\subsection*{Problem 1. The current as one integral}

A long n-channel MOSFET of width $W$ and length $L$ lies on a uniform, semi-infinite p-type body at temperature $T$. The coordinate $x$ runs from the interface into the body, and $y$ from source to drain. Source and body are grounded, the gate is at $V_G$ and the drain at $V_D>0$. The elementary charge is $q$, Boltzmann's constant is $k$, and $\phi_t=kT/q$. Write the steady drain current as an integral over the electron quasi-Fermi potential.

\textbf{Lecturer.} Measure the electrostatic potential $\psi$ from the bulk, where the equilibrium hole and electron densities are $p_0$ and $n_0=n_i^2/p_0$, with $n_i$ the intrinsic density. Both carriers obey Boltzmann statistics:
\begin{equation}
n=n_0\,e^{(\psi-V)/\phi_t},\qquad p=p_0\,e^{-\psi/\phi_t}.
\label{eq:boltz}
\end{equation}
The electron quasi-Fermi potential $V(y)$ is taken independent of $x$ and runs from $0$ at the source to $V_D$ at the drain. The current is carried by the electrons in a layer of fixed depth $b$, without generation, recombination or leakage out of the layer. Their mobility $\mu$ is independent of position and bias. The magnitude of their charge per area is
\begin{equation}
Q=|Q_i|=q\int_0^b n\,dx .
\label{eq:Q}
\end{equation}

\textbf{Student.} Charge times mobility gives a drift current. Where does diffusion enter?

\textbf{Lecturer.} It enters through $V$. With the Einstein relation for the diffusion coefficient, $\mu\phi_t$, and with \eqref{eq:boltz}, the current density is
\begin{equation}
j_y=-q\mu n\frac{\partial\psi}{\partial y}+q\mu\phi_t\frac{\partial n}{\partial y}
=-q\mu n\frac{dV}{dy}.
\end{equation}
The current into the drain is therefore $I_D=\mu WQ\,dV/dy$, the same at each $y$. We adopt the gradual-channel approximation: Poisson's equation is solved along $x$ at each $y$, so $Q$ is a function of $V_G$ and $V$. Integration from source to drain gives the Pao--Sah current,
\begin{equation}
I_D=\mu\frac{W}{L}\int_0^{V_D}Q(V_G,V)\,dV .
\label{eq:ps}
\end{equation}

\subsection*{Problem 2. How far the interior follows the surface}

Show that, at fixed $V$, a change of the surface potential $\psi_s=\psi(0)$ produces a smaller change of the same sign at each depth $x>0$.

\textbf{Lecturer.} The model measures the space charge from its bulk value at the same $V$, so that the bulk is neutral: the charge density is $q[(p-p_0)-(n-n_0e^{-V/\phi_t})]$. With $\varepsilon_s$ the permittivity of the body, define
\begin{equation}
u=\frac{\psi}{\phi_t},\quad \xi=\frac{x}{L_D},\quad
L_D=\sqrt{\frac{\varepsilon_s\phi_t}{qp_0}},\quad
\rho=\frac{n_i^2}{p_0^2}\,e^{-V/\phi_t}.
\end{equation}
Then $n=p_0\rho e^u$, and Poisson's equation reads
\begin{equation}
\frac{d^2u}{d\xi^2}=G(u),\qquad G(u)=1-e^{-u}+\rho\,(e^u-1).
\end{equation}
Multiply by $du/d\xi$ and integrate from the bulk, where potential and field vanish:
\begin{equation}
\frac{du}{d\xi}=-F(u),\qquad
F(u)=\operatorname{sgn}(u)\sqrt{2\left[e^{-u}+u-1+\rho\,(e^u-u-1)\right]}.
\label{eq:F}
\end{equation}
Both $F$ and $G$ have the sign of $u$, so $F'=G/F>0$, with the limit $F'(0)=\sqrt{1+\rho}$. Thus $F$ increases through zero, and $u$ moves monotonically from its surface value $u_s=\psi_s/\phi_t$ towards zero.

\textbf{Student.} That gives the field as a function of the potential. How can you differentiate a profile that you have not solved for?

\textbf{Lecturer.} The implicit form suffices. For $u_s\ne0$,
\begin{equation}
\xi=\int_u^{u_s}\frac{du'}{F(u')} .
\label{eq:depth}
\end{equation}
Differentiate with respect to $u_s$ at fixed $\xi$ and $V$, and write $w=\partial u/\partial u_s$. The result is $0=1/F(u_s)-w/F(u)$, or
\begin{equation}
w=\frac{F(u)}{F(u_s)},\qquad 0<w<1\quad\text{for }x>0 .
\label{eq:w}
\end{equation}
The inequalities hold because $u$ lies between $0$ and $u_s$ and $F$ is increasing. At flat band, $u_s=0$, the linearised Poisson equation gives $w=\exp(-\sqrt{1+\rho}\,\xi)$, which obeys them too.

\textbf{Student.} Does this survive strong inversion, where the electrons themselves screen the field?

\textbf{Lecturer.} Their screening is the term in $\rho$, and we put no restriction on its size or on the sign of $u_s$. Equation \eqref{eq:w} covers accumulation, depletion and inversion.

\subsection*{Problem 3. The growth rate of the channel charge}

Prove that $\partial\ln Q/\partial\psi_s<1/\phi_t$ at fixed $V$, and find a formula for this derivative.

\textbf{Lecturer.} By \eqref{eq:boltz}, $\partial n/\partial\psi_s=nw/\phi_t$. The limits in \eqref{eq:Q} are fixed, so
\begin{equation}
\frac{\partial\ln Q}{\partial\psi_s}=\frac{\eta}{\phi_t},\qquad
\eta=\frac{\int_0^b nw\,dx}{\int_0^b n\,dx},\qquad 0<\eta<1 .
\label{eq:eta}
\end{equation}
The factor $\eta$ is the mean of $w$ over the electrons, and it inherits the bounds of $w$. To evaluate it for $u_s\neq0$, substitute $dx=-L_D\,du/F(u)$. The factor $F(u)$ cancels in the numerator, leaving
\begin{equation}
\eta=\frac{e^{u_s}-e^{u_b}}{F(u_s)\,J},\qquad
J=\int_{u_b}^{u_s}\frac{e^u\,du}{F(u)},\qquad Q=qp_0\rho L_DJ .
\label{eq:etaJ}
\end{equation}
Here $u_b$ is the reduced potential at depth $b$, found from \eqref{eq:depth} with $\xi=b/L_D$.

\textbf{Student.} I would rather count the excess electrons and subtract the flat-band charge $Q_0=qp_0\rho b$. Would the inequality hold for that charge?

\textbf{Lecturer.} It would not. The difference $Q-Q_0$ vanishes at $\psi_s=0$ with the positive slope $\eta Q_0/\phi_t$, so its logarithmic derivative diverges as $1/\psi_s$ when $\psi_s\to0^+$. The inequality concerns all the electrons in a fixed layer, and that is the charge which carries the current in \eqref{eq:ps}.

\subsection*{Problem 4. The lever of a passive gate stack}

Show that $0<\partial\psi_s/\partial V_G<1$ at fixed $V$ for a passive stack.

\textbf{Lecturer.} Passive means two things here. The dielectric has a constant capacitance per area $C_{ox}>0$. The interface traps hold a charge per area $-Q_{it}$ that follows the bias quasi-statically, with $C_{it}=\partial Q_{it}/\partial\psi_s\ge0$ at fixed $V$. The gate is an ideal conductor, and the constant $V_{FB}$ collects the work-function difference and any fixed charge.

By \eqref{eq:F} the surface field is $E_s=\phi_tF(u_s)/L_D$, and by Gauss's law the body holds the charge $-\varepsilon_sE_s$ per area. The gate charge balances body and traps, so
\begin{equation}
V_G=V_{FB}+\psi_s+\frac{\varepsilon_sE_s+Q_{it}}{C_{ox}} .
\label{eq:gate}
\end{equation}
Differentiation gives
\begin{equation}
m\equiv\frac{\partial V_G}{\partial\psi_s}=1+\frac{C_s+C_{it}}{C_{ox}},\qquad
C_s=\frac{\varepsilon_s}{L_D}\,\frac{G(u_s)}{F(u_s)} .
\label{eq:m}
\end{equation}
Problem 2 showed that $G/F=F'>0$, so $C_s>0$ and $m>1$. Each gate voltage therefore fixes one surface potential, and $\partial\psi_s/\partial V_G=1/m$ lies between $0$ and $1$.

\textbf{Student.} Is passivity needed at all, given that $C_s$ is positive by itself?

\textbf{Lecturer.} It is needed: a negative $C_{ox}$ with $|C_{ox}|>C_s+C_{it}>0$ would give $0<m<1$ in \eqref{eq:m}, and the surface would move further than the gate.

\subsection*{Problem 5. The bound at every gate and drain bias}

Bound the transconductance efficiency $g_m/I_D$, where $g_m=\partial I_D/\partial V_G$ at fixed $V_D$. Decide whether the bound can be lowered.

\textbf{Student.} The two inequalities hold at fixed $V$. When the gate voltage changes, the profile $V(y)$ can shift along the channel. Doesn't that add a term?

\textbf{Lecturer.} In \eqref{eq:ps} the position has been eliminated. There $V$ is an integration variable whose limits are set by the terminals, so the derivative passes under the integral at fixed $V$. The chain rule with \eqref{eq:eta} and \eqref{eq:m} gives $\partial Q/\partial V_G=Q\eta/(m\phi_t)$. The constant $\mu W/L$ cancels in the ratio:
\begin{equation}
\frac{g_m}{I_D}=\frac{1}{\phi_t}\,
\frac{\int_0^{V_D}(\eta/m)\,Q\,dV}{\int_0^{V_D}Q\,dV}.
\label{eq:mean}
\end{equation}
This is a mean of $\eta/m$ with the positive weight $Q$. Since $0<\eta/m<1$ at each $V$,
\begin{equation}
\boxed{\;0<\frac{g_m}{I_D}<\frac{1}{\phi_t}=\frac{q}{kT}\;}
\label{eq:bound}
\end{equation}
for every $V_G$ and every $V_D>0$, under the premises of Problems 1, 2 and 4.

\textbf{Student.} What about saturation, when the source end is strongly inverted and the drain end is nearly empty?

\textbf{Lecturer.} The nearly empty part enters \eqref{eq:mean} with a small positive weight, and its value of $\eta/m$ still lies below $1$. Saturation is therefore included.

Two consequences follow. A required transconductance costs a current $I_D>\phi_tg_m$. The swing, which is the gate voltage per decade of current, obeys
\begin{equation}
S=\left(\frac{\partial\log_{10}I_D}{\partial V_G}\right)^{-1}
=\frac{I_D}{g_m}\ln10>\phi_t\ln10 .
\label{eq:S}
\end{equation}

\textbf{Student.} The mobility cancelled. Why must it be independent of bias?

\textbf{Lecturer.} It cancelled because it was constant. A mobility $\mu(V_G)$, uniform along the channel, would add $d\ln\mu/dV_G$ to \eqref{eq:mean}, and the electrostatics puts no bound on that term.

\textbf{Student.} Your inequality is strict. Could a smaller constant replace $q/kT$?

\textbf{Lecturer.} No smaller constant serves the whole class of devices. Take $u_s>0$, no traps and $V_D\to0$, so that the mean reduces to $\eta/m$ at the source. Since $G$ increases with $u$, equation \eqref{eq:w} gives $dw/d\xi=-G(u)/F(u_s)\ge-F'(u_s)$. Hence $w\ge1-xC_s/\varepsilon_s$, and averaging over the layer yields
\begin{equation}
\frac{\eta}{m}\ge\frac{1-bC_s/\varepsilon_s}{1+C_s/C_{ox}} .
\end{equation}
Let $\rho\to0$ at fixed $p_0$, and then $u_s\to\infty$. In this limit $F'(u_s)$ falls as $(2u_s)^{-1/2}$, so $C_s\to0$ and the right side tends to $1$.

\subsection*{Problem 6. Germanium under a high-permittivity oxide}

Apply the result to a model germanium nMOS transistor at $300$ K. Use the compiled room-temperature values of the band gap, $E_g=0.66$ eV (Wing 2021), and of the static dielectric constant, $\varepsilon_s/\varepsilon_0=16.2$ (Ioffe Institute).

The following are assumed parameters of the model: a hole density $p_0=10^{17}$ cm$^{-3}$; a geometric mean of the two effective densities of states $N=10^{19}$ cm$^{-3}$; a layer depth $b=100$ nm; and an oxide of relative permittivity $\kappa=20$ and thickness $t_{ox}=4$ nm. Compare a trap-free interface with one of assumed uniform trap density $D_{it}=5 \times 10^{12}$ cm$^{-2}$\,eV$^{-1}$, for which $Q_{it}=q^2D_{it}(\psi_s-V)$. Find the ceilings valid at every bias, and the efficiency itself for $V_D\to0$.

\textbf{Lecturer.} The temperature fixes $\phi_t=25.9$ mV, so \eqref{eq:bound} and \eqref{eq:S} give
\begin{equation}
\frac{g_m}{I_D}<38.7\ \mathrm{V^{-1}},\qquad
S>59.5\ \text{mV per decade}.
\end{equation}
A transconductance of $1$ mA/V then needs more than $0.0259$ mA.

The stack has $C_{ox}=\kappa\varepsilon_0/t_{ox}=0.0443$ F/m$^2$. With traps, $C_{it}=q^2D_{it}$ and $C_{it}/C_{ox}=0.181$. Since $m>1+C_{it}/C_{ox}$ at each $V$, equation \eqref{eq:mean} gives the model with traps a lower ceiling, again at every bias:
\begin{equation}
\frac{g_m}{I_D}<\frac{1}{\phi_t\,(1+C_{it}/C_{ox})}=32.8\ \mathrm{V^{-1}}.
\end{equation}
Its swing exceeds $70.3$ mV per decade.

\textbf{Student.} Those ceilings contain no property of germanium. How near does this model come to them?

\textbf{Lecturer.} The material enters through $n_i=Ne^{-E_g/2kT}=2.86 \times 10^{13}$ cm$^{-3}$ and $L_D=15.2$ nm. For $V_D\to0$ we need the source values, with $\rho=8.18 \times 10^{-8}$, and $g_m/I_D=\eta/(m\phi_t)$. For each surface potential, solve \eqref{eq:depth} for $u_b$, take $\eta$ from \eqref{eq:etaJ} and take $m$ from \eqref{eq:m}. The gate voltage listed is that of \eqref{eq:gate} without traps; the two efficiencies are compared at equal $\psi_s$, hence at equal channel charge.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\psi_s$ & $V_G-V_{FB}$ & $\eta$ & $C_s/C_{ox}$ & $g_m/I_D$, no traps & $g_m/I_D$, traps\\
(V) & (V) & & & (V$^{-1}$) & (V$^{-1}$)\\
\hline
$0.20$ & $0.220$ & $0.902$ & $0.0580$ & $33.0$ & $28.2$\\
$0.30$ & $0.325$ & $0.946$ & $0.0466$ & $35.0$ & $29.8$\\
$0.40$ & $0.430$ & $0.956$ & $0.0557$ & $35.0$ & $29.9$\\
$0.50$ & $0.549$ & $0.821$ & $0.520$ & $20.9$ & $18.7$\\
\hline
\end{tabular}
\end{center}

Each efficiency lies below its ceiling. In the third row the trap-free model reaches $90.5$ percent of $q/kT$, and the model with traps $77.3$ percent. In the last row the surface electron density, $2.05 \times 10^{18}$ cm$^{-3}$, exceeds $p_0$. Compared with the third row, $\eta$ is smaller and $C_s$ is larger, so both factors lower the efficiency.

\textbf{Student.} Then I would raise the oxide permittivity further. Can that close the remaining gap?

\textbf{Lecturer.} At fixed $\psi_s$, letting $C_{ox}\to\infty$ sends $m$ to $1$, with or without traps, and leaves $\eta$ unchanged. The third row then tends to $\eta/\phi_t=37.0$ V$^{-1}$. This is still below $q/kT=38.7$ V$^{-1}$, because the electrons beneath the interface feel the fraction $w<1$ of a change in surface potential.

The surface potential is varied in the figure, which shows the efficiency at $300$ K and $V_D\to0$ for the $4$ nm oxide with and without traps, and for $C_{ox}\to\infty$; the curves include the few excess electrons deeper than $b$, a negligible change in this range. Each curve stays below its ceiling and comes nearest to it in weak inversion. All three fall beyond $\psi_s=0.42$ V, where the surface electron density passes $p_0$.

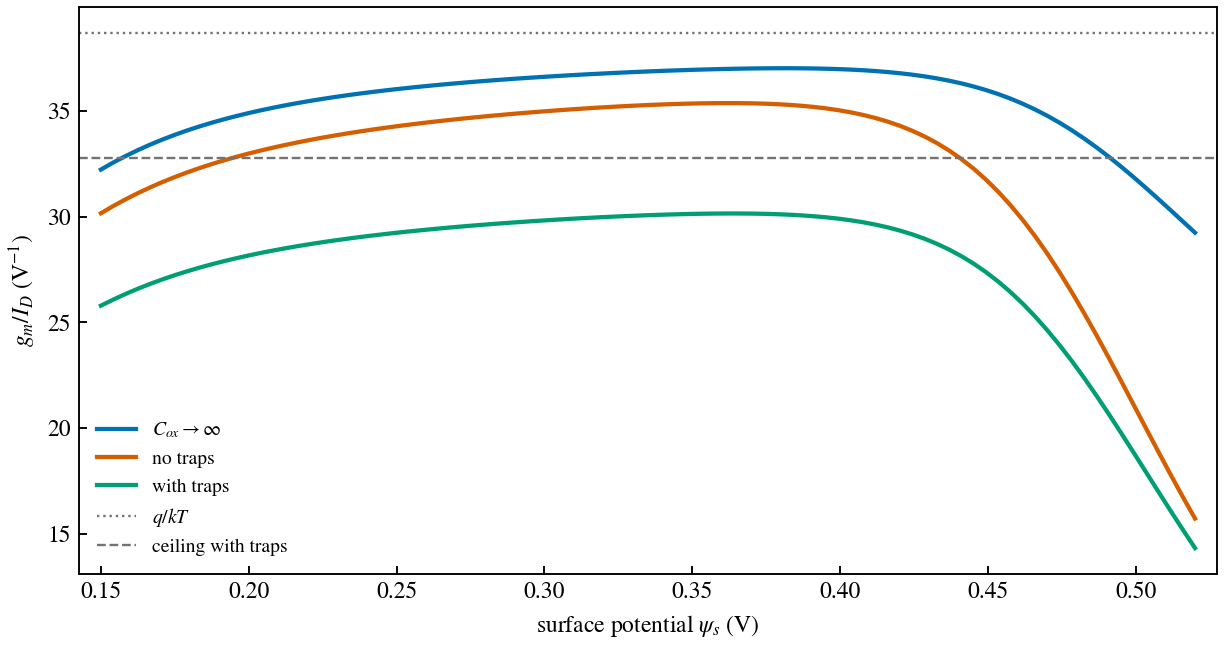

